Chemical and isotope diffusivity of phosphorus in silicon: limits and scaling

Premises

I compare the exchange of ³²P for ³¹P at uniform total concentration C = C₃₁ + C₃₂ with the relaxation of C itself. My layer is a one-dimensional continuum of permittivity ε at temperature T. Donors are dilute on the lattice and singly ionized. Both isotopes share one diffusivity D(n), obey the Einstein relation and interact through the mean potential φ alone. Point defects and carriers are in local equilibrium. The ³²P is a trace with mean life τ, so decay multiplies its profile by exp(−t/τ), which I divide out.

With elementary charge q, V = kBT/q and ψ = φ/V, Boltzmann statistics gives electron and hole densities n = nᵢ exp(ψ) and p = nᵢ exp(−ψ), where nᵢ is the intrinsic density. For isotope j,

Jⱼ = −D(n)(∂Cⱼ/∂x + Cⱼ ∂ψ/∂x),  ∂Cⱼ/∂t = −∂Jⱼ/∂x,  (1)

(εV/q) ∂²ψ/∂x² = n − p − C.  (2)

A uniform layer is neutral, so C = 2nᵢ sinh ψ and S ≡ n + p = √(C² + 4nᵢ²).

Dimensional analysis

For a small ripple of wavenumber k, I measure length in 1/k, time in 1/(Dk²) and concentration in nᵢ. The background doping and the coefficient in (2) then leave two groups:

u = C/(2nᵢ),  κ = kλ,  with λ² = εV/(qS).

The ratio of the two relaxation rates is a function of u and κ, whatever the size of D.

The two modes

I perturb each Cⱼ by δCⱼ cos kx. Equation (2) gives δψ = δC/[S(1 + κ²)]. The variation of D multiplies a vanishing background gradient and drops out at first order, so (1) becomes

dδCⱼ/dt = −Dk²{δCⱼ + Cⱼ δC/[S(1 + κ²)]}.

Isotope exchange has δC = 0, hence no field, and decays at the rate Dk². Summing over isotopes shows that δC decays at the rate HDk², with

H = 1 + (h − 1)/(1 + κ²),  (3)

h = 1 + C/√(C² + 4nᵢ²) = 1 + u/√(1 + u²).  (4)

For κ → 0 the ratio of chemical to isotope diffusivity is therefore h.

Doping

Since dh/du = (1 + u²)^(−3/2) is positive, h rises monotonically from 1 to 2:

u ≪ 1:  h = 1 + u − u³/2 + …
u ≫ 1:  h = 2 − 1/(2u²) + 3/(8u⁴) − …

I place the crossover at h = 3/2, where u = 1/√3 and C = 2nᵢ/√3.

For the separate diffusivities I assume D = D₀n/nᵢ = D₀[u + √(1 + u²)]. At small u, D/D₀ = 1 + u + … and hD/D₀ = 1 + 2u + …, so the field doubles the initial slope. At large u, D/D₀ = 2u + 1/(2u) + … and hD/D₀ = 4u + 1/(4u³) + ….

Wavelength

Expanding (3),

κ ≪ 1:  H − 1 = (h − 1)(1 − κ² + …)
κ ≫ 1:  H − 1 = (h − 1)(κ⁻² − κ⁻⁴ + …).

The leading short-wave term equals qC/(εVk²) and contains no nᵢ: it is the unscreened repulsion of the donors. The enhancement is halved at κ = 1, a period of 2πλ. This period scales as (1 + u²)^(−1/4), so it is constant at light doping and falls as C^(−1/2) at heavy doping.

Amplitude

Under local neutrality, (1) sums to J = −hD ∂C/∂x at any amplitude. For a fractional deviation y from the mean concentration, to second order,

∂y/∂t = hD ∂²(y + sy²/2)/∂x²,

with coefficients taken at the mean. My D(n) gives s = d ln(hD)/d ln C = 1 − (2 − h)². An initial ripple a cos kx, decaying at Γ = hDk², then generates the harmonic

−(sa²/2)[exp(−2Γt) − exp(−4Γt)] cos 2kx.

Its magnitude peaks at sa²/8 when Γt = (ln 2)/2. Because s < 1, at this order it stays below a/8 of the initial amplitude.

Degeneracy

I now give the electrons Fermi–Dirac statistics in a rigid parabolic band of effective density of states Nc, which adds the group C/Nc. Then n = Nc F(η), where F is the normalized Fermi–Dirac integral of order 1/2, η = ψ + ln(nᵢ/Nc), and nᵢ keeps its Boltzmann value. Differentiating n − p = C replaces (4) by

h(FD) = 1 + C/(dn/dψ + p).  (5)

The series F = exp(η) − exp(2η)/2^(3/2) + … gives dn/dψ ≈ n − n²/(2^(3/2)Nc). For nᵢ ≪ C ≪ Nc I use p ≈ nᵢ²/C and obtain

h(FD) ≈ 2 − 2nᵢ²/C² + C/(2^(3/2)Nc).

The two corrections cancel at C* = (2^(5/2)nᵢ²Nc)^(1/3). The bound h < 2 thus belongs to Boltzmann statistics.

Numbers

At T = 1273 K I assume model values nᵢ = 1.0 × 10¹⁹ cm⁻³, Nc = 2.0 × 10²⁰ cm⁻³ and D₀ = 1.0 × 10⁻¹⁴ cm²/s. I also assume that silicon's compiled relative permittivity, 11.7 (Ioffe Institute, 300 K), holds at T. The results are this model's. The times are t(iso) = 1/(Dk²) and t(chem) = 1/(HDk²), with Boltzmann carriers and a period of 1000 nm.

C (cm⁻³)     h     h(FD)     t(iso) (s)     t(chem) (s)
1.0 × 10¹⁸     1.050     1.051     2.41 × 10⁴     2.29 × 10⁴
1.0 × 10¹⁹     1.447     1.462     1.57 × 10⁴     1.08 × 10⁴
3.0 × 10¹⁹     1.832     1.884     7670     4190
1.0 × 10²⁰     1.981     2.155     2510     1270

The doping crossover lies at 1.15 × 10¹⁹ cm⁻³. The estimate C* is 4.84 × 10¹⁹ cm⁻³, while solving (5) numerically puts h(FD) = 2 at 4.65 × 10¹⁹ cm⁻³.

The plot below shows h from (4) and h(FD) from (5) against C in the neutral limit κ → 0, with nᵢ = 1.0 × 10¹⁹ cm⁻³ and Nc = 2.0 × 10²⁰ cm⁻³ held fixed. Both ratios start from 1 at light doping and stay close together up to the doping crossover. Beyond it the Boltzmann curve levels off below 2, while the Fermi–Dirac curve crosses that bound and keeps rising.

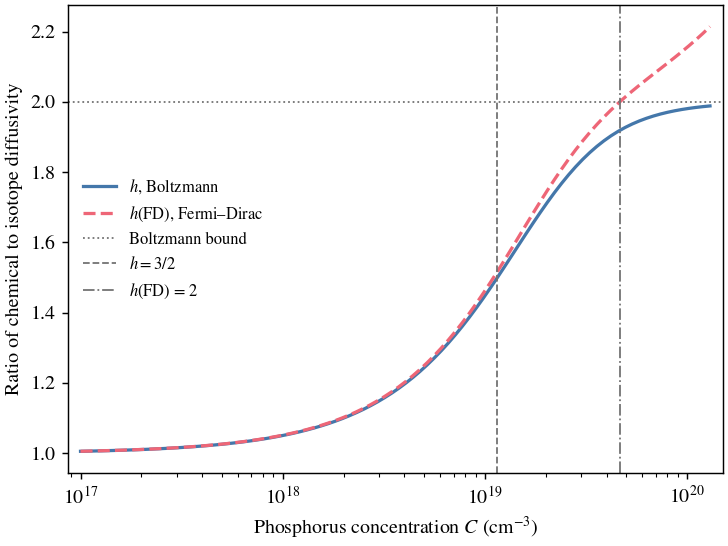

In the third row λ = 1.40 nm, so the screening crossover is at a period of 8.81 nm. My ripple has κ² = 7.8 × 10⁻⁵, well inside the neutral regime, and the doping profile relaxes 1.83 times as fast as the isotope pattern.